Rate of line pinching from the Rice crossing formula

STATEMENT

A resist line runs along y and has local width W(y). Let W be a stationary Gaussian process with mean w, standard deviation s and covariance

E[(W(y) − w)(W(y + τ) − w)] = s² exp(−τ²/ξ²).

The mean number of downward crossings of a critical width w_c per unit length of line is

ν = √2/(2πξ) · exp[−(w − w_c)²/(2s²)].   (1)

If the line counts as broken wherever W < w_c, then ν is also the mean number of separate breaks per unit length of a long line. In the rare-event limit stated in step 5, the probability of at least one break in a length L is 1 − exp(−νL).

CONVENTIONS AND PREMISES

E denotes a mean over the ensemble of lines and P a probability. The quantity s is one standard deviation of the width. It is neither three standard deviations nor the deviation of a single edge. The length ξ is the distance at which the width correlation has fallen to 1/e. The margin in units of s is

u = (w − w_c)/s.

The premises are:

(a) Any finite set of widths W(y₁), W(y₂), … is jointly normal, and its distribution is unchanged by a common shift along y.

(b) The covariance is the one given above, with s > 0 and ξ > 0.

(c) The profiles W(y) are continuously differentiable.

(d) A pinch is a maximal interval of y in which W < w_c. Each pinch counts as one break. The critical width satisfies w_c ≥ 0, so the negative values of W that a normal law admits count as pinched.

PROOF

Step 1. Normalisation

Define X(y) = [w − W(y)]/s. Then X has mean 0, variance 1 and correlation

ρ(τ) = E[X(y)X(y + τ)] = exp(−τ²/ξ²).

Because of the minus sign in X, the width falls through w_c where X rises through u. The task is to count upward crossings of u by X.

Step 2. Probability that two points lie on opposite sides of the level

For a spacing h > 0 let

p(h) = P[X(0) < u < X(h)].

The pair X(0), X(h) is normal with correlation r = ρ(h), where 0 < r < 1. Its density is

f(x, z; r) = 1/[2π√(1 − r²)] · exp{−(x² − 2rxz + z²)/[2(1 − r²)]}.

Written as a Fourier integral over k and q, the same density is

f = (1/4π²) ∫∫ exp[−i(kx + qz)] exp[−(k² + 2rkq + q²)/2] dk dq.

Differentiation with respect to r multiplies the integrand by −kq. Differentiation with respect to x and z multiplies it by (−ik)(−iq) = −kq. The Gaussian decay of the integrand for |r| < 1 permits both differentiations under the integral, so

∂f/∂r = ∂²f/∂x∂z.   (2)

Let G(r) be the integral of f over x < u and z > u, so that p(h) = G(ρ(h)). By (2),

dG/dr = ∫_{−∞}^{u} dx ∫_{u}^{∞} dz ∂²f/∂x∂z = ∫_{u}^{∞} dz ∂f(u, z; r)/∂z = −f(u, u; r).

The contributions from infinity vanish because f and its derivatives decay there. At x = z = u the exponent of f becomes −2u²(1 − r)/[2(1 − r²)] = −u²/(1 + r). Hence

dG/dr = −1/[2π√(1 − r²)] · exp[−u²/(1 + r)].   (3)

The constant of integration follows from r → 1. Take any ε > 0 and write Z for the second variable. If X < u < Z, then either u − ε < X < u or Z − X > ε. The first event has probability at most ε/√(2π), since the standard normal density is at most 1/√(2π). The difference Z − X has variance 2(1 − r), so by Chebyshev's inequality the second event has probability at most 2(1 − r)/ε². Letting r → 1 and then ε → 0 gives G → 0.

Integrating (3) from r to 1 therefore yields

G(r) = ∫_{r}^{1} exp[−u²/(1 + t)]/[2π√(1 − t²)] dt.

Substitute t = cos θ. Then dt/√(1 − t²) = −dθ and 1 + t = 2cos²(θ/2), and the result is

p(h) = (1/2π) ∫_{0}^{α} exp{−u²/[2cos²(θ/2)]} dθ,  with cos α = exp(−h²/ξ²).   (4)

Step 3. Limit of small spacing

As h → 0, cos α → 1 and α → 0. From 1 − cos α = 2sin²(α/2) it follows that

2sin²(α/2)/h² = [1 − exp(−h²/ξ²)]/h² → 1/ξ².

Since sin(α/2)/(α/2) → 1, the left side has the same limit as α²/(2h²). Thus α/h → √2/ξ.

On the interval 0 ≤ θ ≤ α the integrand in (4) lies between exp{−u²/[2cos²(α/2)]} and exp(−u²/2). Both bounds tend to exp(−u²/2), so p(h)/α → exp(−u²/2)/(2π). Multiplying the two limits gives

lim_{h→0} p(h)/h = √2/(2πξ) · exp(−u²/2).   (5)

Step 4. From grid points to crossings

Let N be the number of upward crossings of u by X in 0 ≤ y ≤ L. Divide this interval into 2^k equal cells of length h_k = L/2^k. Let N_k be the number of cells with X < u at the left end and X > u at the right end. Stationarity gives every cell the same probability, hence

E[N_k] = 2^k p(h_k) = L p(h_k)/h_k.   (6)

Three facts connect N_k with N.

First, the grid points of all subdivisions form a countable set, and X equals u at any given point with probability 0. With probability 1, no grid point lies on the level.

Second, N_k does not decrease when k grows. If a cell starts below u and ends above it, its midpoint is either above or below. In the first case the left half is counted, and in the second case the right half is.

Third, N_k reaches N. Bulinskaya's theorem applies to a process with continuously differentiable paths and a bounded one-point density. It says that, with probability 1, no point has X = u and X′ = 0 together. Suppose that X = u at infinitely many points of the interval. They would accumulate at some point, where continuity gives X = u and the difference quotients along the sequence give X′ = 0. This is excluded, so the points with X = u are finite in number, and X changes sides at each of them. Once the cells are shorter than the smallest gap between these points, each cell holds at most one of them, and N_k = N.

The monotone convergence theorem now gives E[N] = lim E[N_k]. With (5) and (6),

E[N] = L · √2/(2πξ) · exp(−u²/2) = νL.

Inserting u = (w − w_c)/s gives (1).

Step 5. From crossings to breaks

Let M be the number of pinches that meet 0 ≤ y ≤ L. Each of them either contains y = 0 or starts at a downward crossing of w_c inside the interval. Therefore M equals N, plus 1 if W(0) < w_c. Taking the mean,

E[M] = νL + Q(u),  Q(u) = P[W(0) < w_c] = ½ erfc(u/√2).   (7)

Division by L and L → ∞ give the break density ν. This step does not require breaks to be rare.

Rarity enters when a density is turned into a failure probability. Since M ≥ 1 whenever a break is present, P(M ≥ 1) ≤ E[M], and so

P(M ≥ 1) ≤ νL + Q(u).   (8)

The limiting probability follows from the Poisson theorem for high-level crossings of a stationary Gaussian process. Its conditions are a finite −ρ″(0) and ρ(τ) ln τ → 0 as τ → ∞. Here −ρ″(0) = 2/ξ², and exp(−τ²/ξ²) ln τ → 0, so both hold. If u → ∞ while L grows so that νL tends to a fixed μ, then

P(M ≥ 1) → 1 − exp(−μ).   (9)

For μ → 0 the ratio of the right side to μ tends to 1. In that regime the expected number of breaks serves as the failure probability. This completes the proof.

CONSEQUENCES

Meaning of the prefactor. The increment [W(y + h) − W(y)]/h has variance 2s²[1 − ρ(h)]/h², which tends to 2s²/ξ². The slope W′ is thus normal with mean 0 and standard deviation √2 s/ξ. The mean of its downward part, E[max(−W′, 0)], is this deviation divided by √(2π), which is s/(ξ√π). The probability density of the width at w_c is exp(−u²/2)/(s√(2π)). The product of the two is ν. The factor s cancels, so the roughness amplitude enters (1) through the exponent alone.

Sensitivity. Differentiation of ln ν gives

∂ln ν/∂ln s = u²,  ∂ln ν/∂ln ξ = −1.

A relative change of s is amplified by u², whereas a longer correlation length lowers the density in inverse proportion.

Permitted roughness. Let ν* be a target density with √2πξν* < 1, and let w > w_c. Solving ν ≤ ν* for s gives

s ≤ (w − w_c)/√{2 ln[1/(√2πξν*)]}.   (10)

Mean pinch length. The mean fraction of the line with W < w_c is Q(u). Dividing this length per unit line by the number of pinches per unit line gives

ℓ = Q(u)/ν.

For u > 0, the factor z/u exceeds 1 throughout z > u. Hence

Q(u) = ∫_{u}^{∞} exp(−z²/2)/√(2π) dz < ∫_{u}^{∞} (z/u) exp(−z²/2)/√(2π) dz = exp(−u²/2)/(u√(2π)),

and ℓ < √π ξ/u.

Sampled profiles. If the width is read at points a distance a apart, the mean number of recorded downward changes per unit length is p(a)/a. Each recorded change implies at least one crossing between the two points, so p(a)/a ≤ ν. Equations (1) and (4), with 1/cos²(θ/2) = 1 + tan²(θ/2), give the recorded fraction

p(a)/(aν) = ξ/(√2 a) · ∫_{0}^{α} exp[−(u²/2) tan²(θ/2)] dθ,  cos α = exp(−a²/ξ²).   (11)

NUMERICAL ILLUSTRATION

Consider a model electron-beam resist line with mean width w = 20 nm and correlation length ξ = 10 nm. The standard deviation of the width is assumed to be s = 2 nm, and the critical width is assumed to be w_c = 10 nm. The results below belong to this model.

The margin is u = 5, and equation (1) gives

ν = 83.9 m⁻¹.

The corresponding mean length of line per break is 1/ν = 11.9 mm. A line of length L = 1 mm has νL = 0.0839 expected downward crossings. The rare-event form 1 − exp(−νL) evaluates to 0.0805, and the bound (8) is 0.0839. The mean pinch length is ℓ = 3.42 nm, below the bound √π ξ/u = 3.54 nm.

If s rises by 0.2 nm with all else fixed, ν is multiplied by 8.75. For a target of ν* = 1 m⁻¹, equation (10) permits s up to 1.72 nm, which is less than the assumed value. If the profile is sampled every 5 nm, equation (11) gives a recorded fraction of 0.637 of the crossings.

The break density climbs by several orders of magnitude while s roughly doubles. The curves show ν from equation (1) against s for three critical widths, with w = 20 nm and ξ = 10 nm held fixed. The curve for w_c = 10 nm meets the target density ν* = 1 m⁻¹ at the permitted value s = 1.72 nm.

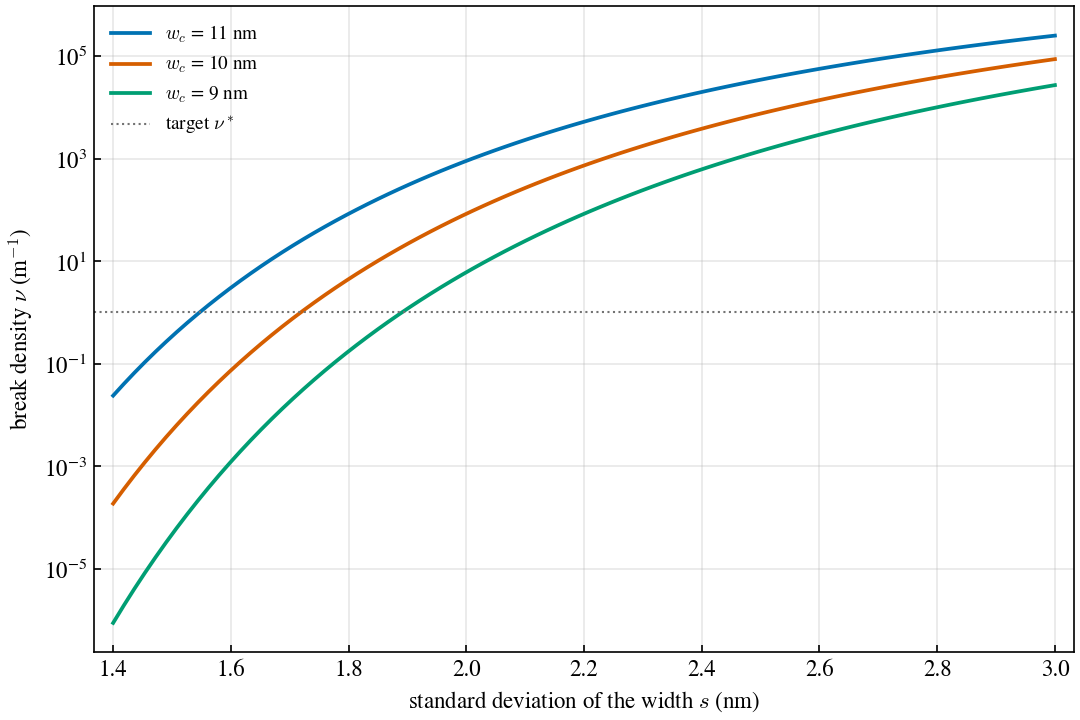

